\section*{Plane-wave Pendell\"osung in Laue geometry}

I derive the fractions $R$ and $T$ of the incident power that a perfect, non-absorbing crystal plate diffracts and transmits. From them I obtain the structure factor in terms of the fringe spacing, the beat in unpolarized radiation, and the blade thickness of a triple-Laue (LLL) interferometer.

\subsection*{Premises and conventions}

I use SI units, the time factor $\mathrm{e}^{-i\omega t'}$ with $t'$ the time, and the vacuum wave number $k=\omega/c=2\pi/\lambda$. Reciprocal lattice vectors contain the factor $2\pi$, so the vector $\mathbf h$ of a reflection with plane spacing $d$ has length $h=2\pi/d$. My premises are these.

\begin{itemize}
\item[(P1)] The crystal is perfect and non-magnetic and fills the slab $0<z<t$, with vacuum on both sides. Its electron density $n(\mathbf r)$, averaged over thermal motion, has the periodicity of the lattice.
\item[(P2)] The electrons respond to the field as free, undamped charges, so there is no absorption.
\item[(P3)] The geometry is the symmetric Laue case: $\mathbf h=-h\hat{\mathbf x}$ is parallel to the faces. A monochromatic plane wave arrives from $z<0$ with wave vector $\mathbf k_0=k(\sin\theta,0,\cos\theta)$. Here $\theta=\theta_B+\Delta\theta$, where $2d\sin\theta_B=\lambda$ and $0<\theta_B<\pi/4$.
\item[(P4)] Two Fourier components of the field are kept, the incident one and the one diffracted by $\mathbf h$. The structure factor of $\mathbf h$ is not zero.
\item[(P5)] The susceptibility and $\Delta\theta$ are small quantities of the same order. I keep them to first order in the wave vectors, which are multiplied by the thickness in the phases, and to zeroth order in amplitudes and directions.
\end{itemize}

\subsection*{Susceptibility and wave equation}

By (P2), a field $\mathbf E$ displaces an electron of charge $-e$ and mass $m_e$ by $e\mathbf E/(m_e\omega^2)$. Multiplying by $-en$ gives the dipole density $\varepsilon_0\chi\mathbf E$, with
\begin{equation}
\chi(\mathbf r)=-\frac{e^2n(\mathbf r)}{\varepsilon_0m_e\omega^2}=-\frac{r_e\lambda^2}{\pi}\,n(\mathbf r),
\qquad r_e=\frac{e^2}{4\pi\varepsilon_0m_ec^2}.
\end{equation}
By (P1) I can expand $\chi=\sum_{\mathbf g}\chi_g\mathrm{e}^{i\mathbf g\cdot\mathbf r}$ over the reciprocal lattice. For a unit cell of volume $V$ the coefficients are
\begin{equation}\label{eq:chi}
\chi_g=-\frac{r_e\lambda^2}{\pi V}F_g,
\qquad F_g=\int_{\rm cell}n(\mathbf r)\,\mathrm{e}^{-i\mathbf g\cdot\mathbf r}\,d^3r ,
\end{equation}
which defines the structure factor $F_g$. Since $n$ is real, $\chi_0$ is real and $\chi_{-h}=\chi_h^*$. I write $\chi_h=|\chi_h|\mathrm{e}^{i\varphi}$.

Maxwell's two curl equations combine to $\nabla\times\nabla\times\varepsilon_0\mathbf E=k^2\mathbf D$. To first order in $\chi$ I have $\varepsilon_0\mathbf E=(1-\chi)\mathbf D$, and $\nabla\cdot\mathbf D=0$ gives $\nabla\times\nabla\times\mathbf D=-\nabla^2\mathbf D$. Hence
\begin{equation}\label{eq:wave}
\nabla^2\mathbf D+k^2\mathbf D+\nabla\times\nabla\times(\chi\mathbf D)=0 .
\end{equation}
The coefficients are periodic, so by Bloch's theorem I seek solutions $\mathbf D=\sum_{\mathbf g}\mathbf D_g\mathrm{e}^{i\mathbf K_g\cdot\mathbf r}$ with $\mathbf K_g=\mathbf K_0+\mathbf g$. Zero divergence makes each $\mathbf D_g$ perpendicular to $\mathbf K_g$. Acting on a plane wave of wave vector $\mathbf K$, the double curl projects the amplitude onto the plane normal to $\mathbf K$ and multiplies it by $K^2$. Collecting the coefficient of $\mathrm{e}^{i\mathbf K_g\cdot\mathbf r}$ in \eqref{eq:wave}, I find
\begin{equation}\label{eq:fund}
(K_g^2-k^2)\,\mathbf D_g=K_g^2\sum_{\mathbf g'}\chi_{g-g'}\,(\mathbf D_{g'})_\perp ,
\end{equation}
where $\perp$ denotes the part normal to $\mathbf K_g$. The right side is already of first order, so (P5) lets me replace $K_g^2$ there by $k^2$.

\subsection*{The two-wave problem}

At zeroth order the two waves of (P4) travel along $(\sin\theta_B,0,\cos\theta_B)$ and $(-\sin\theta_B,0,\cos\theta_B)$. For $\sigma$ polarization I take both unit polarization vectors $\hat{\mathbf p}_0$ and $\hat{\mathbf p}_h$ along $\hat{\mathbf y}$. For $\pi$ polarization I take $\hat{\mathbf p}_0=(\cos\theta_B,0,-\sin\theta_B)$ and $\hat{\mathbf p}_h=(\cos\theta_B,0,\sin\theta_B)$. Both $\pi$ vectors are normal to $\hat{\mathbf y}$, so \eqref{eq:fund} does not mix the two polarizations. Within each, the projection supplies the factor
\begin{equation}
C=\hat{\mathbf p}_0\cdot\hat{\mathbf p}_h=
\begin{cases}1&(\sigma),\\ \kappa\equiv\cos2\theta_B&(\pi),\end{cases}
\end{equation}
and $0<\kappa<1$ by (P3). The scalar amplitudes then obey
\begin{equation}\label{eq:two}
\begin{aligned}
\frac{K_0^2-k^2}{k^2}\,D_0&=\chi_0D_0+C\chi_h^*D_h,\\
\frac{K_h^2-k^2}{k^2}\,D_h&=C\chi_hD_0+\chi_0D_h .
\end{aligned}
\end{equation}

The boundary conditions must hold at every point of the entrance face, so $\mathbf K_0$ has the tangential component of $\mathbf k_0$. I therefore set $\mathbf K_0=\mathbf k_0+q\hat{\mathbf z}$. With $h=2k\sin\theta_B$ this gives
\begin{equation}
\begin{aligned}
K_0^2-k^2&=2kq\cos\theta+q^2,\\
K_h^2-k^2&=2kq\cos\theta+q^2+4k^2\sin\theta_B\,(\sin\theta_B-\sin\theta).
\end{aligned}
\end{equation}
For the waves running towards $+z$, the ratio $q/k$ is of first order. By (P5) I drop $q^2$, replace $\cos\theta$ by $\cos\theta_B$, and use $\sin\theta-\sin\theta_B=\Delta\theta\cos\theta_B$. The last term of the second line becomes $-2k^2\Delta\theta\sin2\theta_B$. Equations \eqref{eq:two} now say that $(D_0,D_h)$ is an eigenvector, with eigenvalue $q$, of the Hermitian matrix
\begin{equation}\label{eq:M}
M=\frac{k}{2\cos\theta_B}
\begin{pmatrix}\chi_0&C\chi_h^*\\ C\chi_h&\chi_0+2\Delta\theta\sin2\theta_B\end{pmatrix}.
\end{equation}

I define the Pendell\"osung length $\Lambda$ and the deviation parameter $\eta$ by
\begin{equation}\label{eq:Lambda}
\Lambda=\frac{\lambda\cos\theta_B}{C|\chi_h|}=\frac{\pi V\cos\theta_B}{r_e\lambda\,C|F_h|},
\qquad
\eta=\frac{\Delta\theta\sin2\theta_B}{C|\chi_h|}=\frac{\Lambda\,\Delta\theta}{d}.
\end{equation}
The second form of $\Lambda$ follows from \eqref{eq:chi}, and that of $\eta$ from Bragg's law. Separating the trace of $M$, I obtain
\begin{equation}
M=\bar q\,\mathbf 1+\frac{\pi}{\Lambda}N,\qquad
N=\begin{pmatrix}-\eta&\mathrm{e}^{-i\varphi}\\ \mathrm{e}^{i\varphi}&\eta\end{pmatrix},\qquad
\bar q=\frac{k\chi_0}{2\cos\theta_B}+\frac{\pi\eta}{\Lambda}.
\end{equation}
Direct multiplication gives $N^2=w^2\mathbf 1$ with $w=\sqrt{1+\eta^2}$. Being traceless, $N$ has the eigenvalues $+w$ and $-w$. The two Bloch waves, and the projectors onto them, are therefore given by
\begin{equation}\label{eq:q}
q_\pm=\bar q\pm\frac{\pi w}{\Lambda},\qquad
\Pi_\pm=\frac12\left(\mathbf 1\pm\frac{N}{w}\right).
\end{equation}

\subsection*{Boundary conditions and propagation}

I write a superposition of the two Bloch waves as
\begin{equation}\label{eq:field}
\mathbf D=A_0(z)\,\hat{\mathbf p}_0\,\mathrm{e}^{i\mathbf k_0\cdot\mathbf r}
+A_h(z)\,\hat{\mathbf p}_h\,\mathrm{e}^{i(\mathbf k_0+\mathbf h)\cdot\mathbf r}.
\end{equation}
The two terms have different tangential wave vectors, so each is matched separately at the faces. At zeroth order the crystal has the impedance of the vacuum. Continuity of the tangential electric and magnetic fields then means that the sum and the difference of the amplitudes running towards $+z$ and $-z$ are continuous, so each amplitude is continuous by itself. Nothing enters from behind the plate, and the waves running towards $-z$ therefore vanish. For unit incident amplitude the entrance conditions are $A_0(0)=1$ and $A_h(0)=0$.

The part $\Pi_\pm\mathbf A(0)$ of the column $\mathbf A=(A_0,A_h)$ advances with the factor $\mathrm{e}^{iq_\pm z}$. Thus $\mathbf A(z)=U(z)\mathbf A(0)$, where
\begin{equation}
U(z)=\Pi_+\mathrm{e}^{iq_+z}+\Pi_-\mathrm{e}^{iq_-z}
=\mathrm{e}^{i\bar qz}\left(\mathbf 1\cos u+\frac{iN}{w}\sin u\right),
\qquad u=\frac{\pi wz}{\Lambda}.
\end{equation}
At the exit face, with $u=\pi wt/\Lambda$, I name the elements as follows:
\begin{equation}\label{eq:U}
\begin{gathered}
U(t)=\mathrm{e}^{i\bar qt}\begin{pmatrix}\tau&\rho'\\ \rho&\tau^*\end{pmatrix},
\qquad \tau=\cos u-\frac{i\eta}{w}\sin u,\\
\rho=\frac{i\,\mathrm{e}^{i\varphi}}{w}\sin u,
\qquad \rho'=\frac{i\,\mathrm{e}^{-i\varphi}}{w}\sin u .
\end{gathered}
\end{equation}
The first column contains the transmitted and diffracted amplitudes for my entrance conditions.

\subsection*{The Pendell\"osung formula}

The power that a plane wave carries through unit area of a face is proportional to its squared amplitude times the cosine of its angle to $\hat{\mathbf z}$. At zeroth order this cosine is $\cos\theta_B$ for the incident wave and for both emerging waves, so it cancels in the ratios. Hence $R=|\rho|^2$ and $T=|\tau|^2=\cos^2u+(\eta^2/w^2)\sin^2u$. Using $\eta^2/w^2=1-1/w^2$, I arrive at
\begin{equation}\label{eq:R}
R=\frac{\sin^2\!\left(\pi t\sqrt{1+\eta^2}/\Lambda\right)}{1+\eta^2},
\qquad T=1-R .
\end{equation}
This holds under (P1) to (P5) for each polarization, with its own $C$ in $\Lambda$ and $\eta$.

The power passes back and forth between the two beams because the two Bloch waves accumulate the phase difference $(q_+-q_-)t$. The period in thickness, which I call the fringe spacing, is
\begin{equation}\label{eq:P}
P=\frac{2\pi}{q_+-q_-}=\frac{\Lambda}{\sqrt{1+\eta^2}} .
\end{equation}
The diffracted beam vanishes at whole multiples of $P$ and reaches $1/(1+\eta^2)$ halfway between them. The transfer is complete at $\eta=0$, and the maxima fall to one half at $|\Delta\theta|=d/\Lambda$. The mean susceptibility $\chi_0$ appears in the common phase $\bar qt$ and drops out of $R$ and $T$.

How does a departure from the Bragg angle change the exchange of power between the beams? The figure shows $R$ from \eqref{eq:R} against $t/\Lambda$ at the fixed deviations $\eta=0$, 1 and 2, and in these variables it holds for either polarization. As $\eta$ grows, the first zero moves in from $t=\Lambda$ to $\Lambda/\sqrt2$ and $\Lambda/\sqrt5$, while the maxima drop from 1 to $1/2$ and $1/5$.

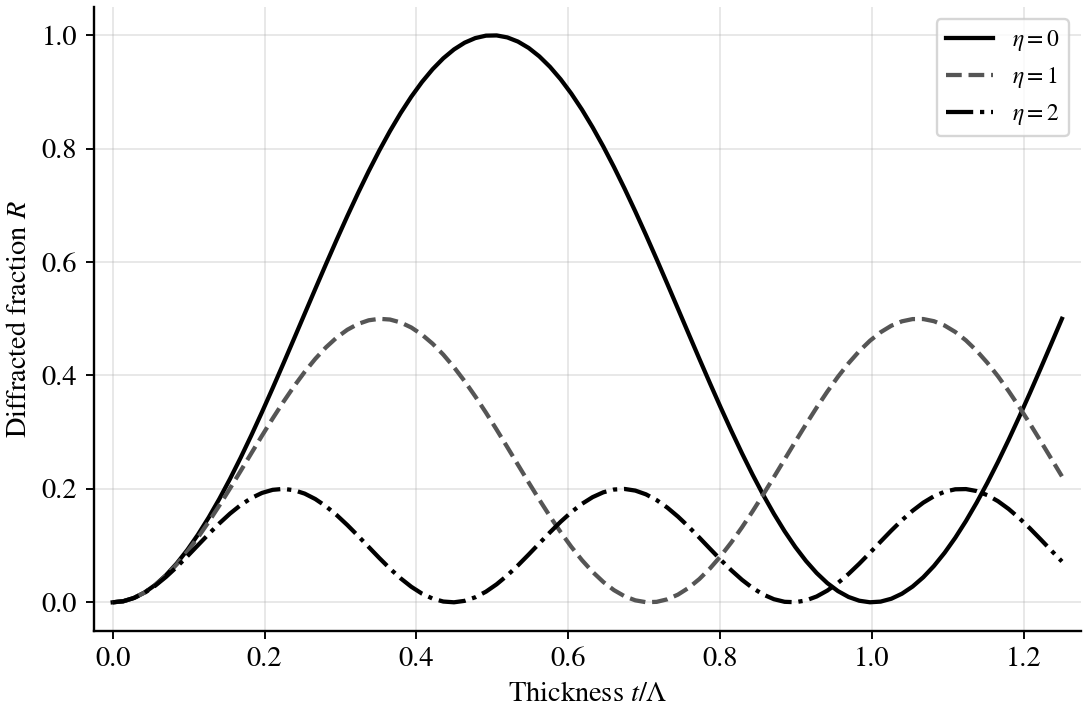

\subsection*{Structure factor from the fringe spacing}

The parameter $\eta$ itself contains $|F_h|$, so I invert \eqref{eq:P} at fixed angle. Since $\eta/\Lambda=\Delta\theta/d$, I have $P^{-2}=\Lambda^{-2}+(\Delta\theta/d)^2$, and \eqref{eq:Lambda} yields
\begin{equation}\label{eq:F}
|F_h|=\frac{\pi V\cos\theta_B}{r_e\lambda\,C}
\sqrt{\frac1{P^2}-\frac{\Delta\theta^2}{d^2}} .
\end{equation}
The zeros of $R$ fix $P$, so no intensity scale enters. The phase $\varphi$ is absent from \eqref{eq:R} and cannot be read from these fringes.

I take the wavelength, the lattice and $\Delta\theta$ as known and let $P$ carry an error $\delta P$. The square root in \eqref{eq:F} equals $1/\Lambda$, so logarithmic differentiation gives, to first order in $\delta P$,
\begin{equation}\label{eq:err}
\frac{\delta|F_h|}{|F_h|}=-\frac{\Lambda^2}{P^2}\,\frac{\delta P}{P}
=-(1+\eta^2)\,\frac{\delta P}{P}.
\end{equation}
At the Bragg angle the relative error of $|F_h|$ equals that of the fringe spacing in magnitude. Away from it, the error is larger by the factor $1+\eta^2$.

\subsection*{Unpolarized radiation}

I describe unpolarized radiation as an incoherent mixture of $\sigma$ and $\pi$ waves of equal power, so that $R_{\rm u}=(R_\sigma+R_\pi)/2$. At $\Delta\theta=0$ both polarizations have $\eta=0$, and their periods are $\Lambda_\sigma$ and $\Lambda_\pi=\Lambda_\sigma/\kappa$. The identity $\sin^2x+\sin^2y=1-\cos(x+y)\cos(x-y)$ turns the mean into
\begin{equation}\label{eq:beat}
R_{\rm u}=\frac12-\frac12
\cos\!\left[\frac{\pi(1+\kappa)t}{\Lambda_\sigma}\right]
\cos\!\left[\frac{\pi(1-\kappa)t}{\Lambda_\sigma}\right].
\end{equation}
The arguments of the two cosines are in the ratio $(1-\kappa)/(1+\kappa)=\tan^2\theta_B$, second to first. I now take $\tan^2\theta_B\ll1$, that is, $\kappa$ close to 1. The first cosine then describes fringes and the second their slowly varying envelope. The fringe period $P_{\rm u}$ and the distance $L$ between nodes of the envelope are
\begin{equation}\label{eq:L}
P_{\rm u}=\frac{2\Lambda_\sigma}{1+\kappa},\qquad
L=\frac{\Lambda_\sigma}{1-\kappa}=\frac{\Lambda_\sigma}{2\sin^2\theta_B}.
\end{equation}
The fringes fade at $t=L/2,\,3L/2,\dots$, where the $\sigma$ and $\pi$ oscillations are in antiphase. The envelope changes sign at each node, so the fringes beyond it are shifted by half a period. To obtain $|F_h|$ from $P_{\rm u}$, I must use $C=(1+\kappa)/2$ in \eqref{eq:F}.

\subsection*{Three blades in series}

I take three parallel blades of equal thickness $t$, cut from one lattice and separated by equal gaps $\ell$. They share the phase $\varphi$, so each acts through the matrix \eqref{eq:U}. I assume the beams wide enough to be treated as plane waves and the gaps long enough to separate them. The two beams that the middle blade transmits are stopped.

In a gap I set $\chi=0$ in \eqref{eq:M}: the amplitude $A_0$ stays constant and $A_h$ gains the phase $h\ell\,\Delta\theta$. Path I is transmitted by the first blade and diffracted by the second, while path II is diffracted by both. Each path crosses one gap as an $h$ wave, so the gap phase is common to both, as is $3\bar qt$. I add an adjustable phase $\psi$ to path I. Apart from the common phases, the amplitudes behind the third blade are
\begin{equation}
A_0=\tau\rho\rho'\,\mathrm{e}^{i\psi}+\rho\rho'\tau,\qquad
A_h=\tau\rho\tau^*\,\mathrm{e}^{i\psi}+\rho\rho'\rho .
\end{equation}
With $\rho\rho'=-R$ and $\tau\tau^*=T$, the emerging fractions of the incident power become
\begin{equation}\label{eq:LLL}
I_0=2TR^2(1+\cos\psi),\qquad
I_h=R\,(T^2+R^2-2TR\cos\psi).
\end{equation}
I define the visibility as the difference of the extremes over $\psi$ divided by their sum. For $0<R<1$ it is 1 in the forward beam and $2TR/(T^2+R^2)$ in the diffracted beam. Both beams have unit visibility when $R=T=1/2$, and then $I_0=(1+\cos\psi)/4$ and $I_h=(1-\cos\psi)/4$.

At $\Delta\theta=0$, equation \eqref{eq:R} gives this even split for $\sigma$ polarization at
\begin{equation}\label{eq:t}
t=\frac{m\Lambda_\sigma}{4},\qquad m=1,3,5,\dots
\end{equation}
The same blade has $R_\pi=\sin^2(\pi m\kappa/4)$, which equals $1/2$ when $m\kappa$ is odd too, that is, when $m(1-\kappa)$ is even. The smallest positive even value is 2, so I choose the odd integer $m$ nearest to $2/(1-\kappa)$. This is the thickness of the series \eqref{eq:t} closest to the first node $L/2$ of the beat. A thickness error $\delta t$ gives $|R_\sigma-1/2|=\tfrac12|\sin(2\pi\,\delta t/\Lambda_\sigma)|$, so $R_\sigma$ stays within $1/2\pm\epsilon$, for $\epsilon<1/2$, if
\begin{equation}\label{eq:tol}
|\delta t|\le\frac{\Lambda_\sigma}{2\pi}\arcsin 2\epsilon .
\end{equation}

\subsection*{Blade thickness of a silicon interferometer at 17.5 keV}

I represent the silicon blades by a model crystal of diamond structure, used in the 220 reflection. Its assumed parameters are a cubic lattice constant $a=5.4$~\AA, spherical atoms with $Z=14$ electrons, and an atomic scattering factor $f=8.5$ for this reflection, thermal motion included. The numbers below belong to this model.

In cubic axes and units of $a$, the atoms lie at $(0,0,0)$, $(0,\frac12,\frac12)$, $(\frac12,0,\frac12)$, $(\frac12,\frac12,0)$ and at these four points shifted by $(\frac14,\frac14,\frac14)$. For the 220 reflection all eight phases $\mathbf h\cdot\mathbf r$ are multiples of $2\pi$. Hence $F_h=8f$ and $F_0=8Z$, with $V=a^3$ and $d=a/\sqrt8=1.909$~\AA.

A photon energy of 17.5 keV corresponds to $\lambda=0.7085$~\AA, which gives $\theta_B=10.69$ degrees and $\kappa=0.9311$. From \eqref{eq:chi}, $|\chi_0|$ and $|\chi_h|$ are 3.20 and 1.94 parts per million, small as (P5) requires. Equation \eqref{eq:Lambda} gives
\begin{equation}
\Lambda_\sigma=35.8\ \mu\mathrm{m},\qquad
\Lambda_\pi=38.5\ \mu\mathrm{m},
\end{equation}
and $\eta=1$ corresponds for $\sigma$ polarization to $\Delta\theta=5.33$~$\mu$rad. By \eqref{eq:L}, unpolarized radiation shows fringes of period 37.1~$\mu$m, which first fade at $L/2=260.0$~$\mu$m.

Since $2/(1-\kappa)=29.05$, I choose $m=29$, and the blade thickness is
\begin{equation}
t=259.6\ \mu\mathrm{m}.
\end{equation}
At the Bragg angle this blade has $R_\sigma=1/2$ and $R_\pi=0.4975$, and the diffracted $\pi$ beam leaves the interferometer with visibility 0.99995. The choice $m=15$, or $t=134.3$~$\mu$m, would split the $\sigma$ wave evenly too, but it would give $R_\pi=0.9993$. By \eqref{eq:LLL}, the maximum of $I_0$ for $\pi$ polarization would then be 0.27 percent, against one half for an even split.

For the chosen blade I allow $\epsilon=0.05$. At the nominal thickness, solving \eqref{eq:R} shows that $R_\sigma$ rises to $1/2+\epsilon$ at $|\eta|=0.068$, or $|\Delta\theta|=0.36$~$\mu$rad. At the Bragg angle, \eqref{eq:tol} permits a thickness error of 0.57~$\mu$m, which is 0.22 percent of $t$. There $R_\sigma$ depends on thickness and structure factor through the product $t|F_h|$, so the same allowance can be spent instead on an error of 0.22 percent in $|F_h|$. By \eqref{eq:err}, a fringe spacing measured at $\eta=0$ must then be known to 0.22 percent to fix the blade thickness.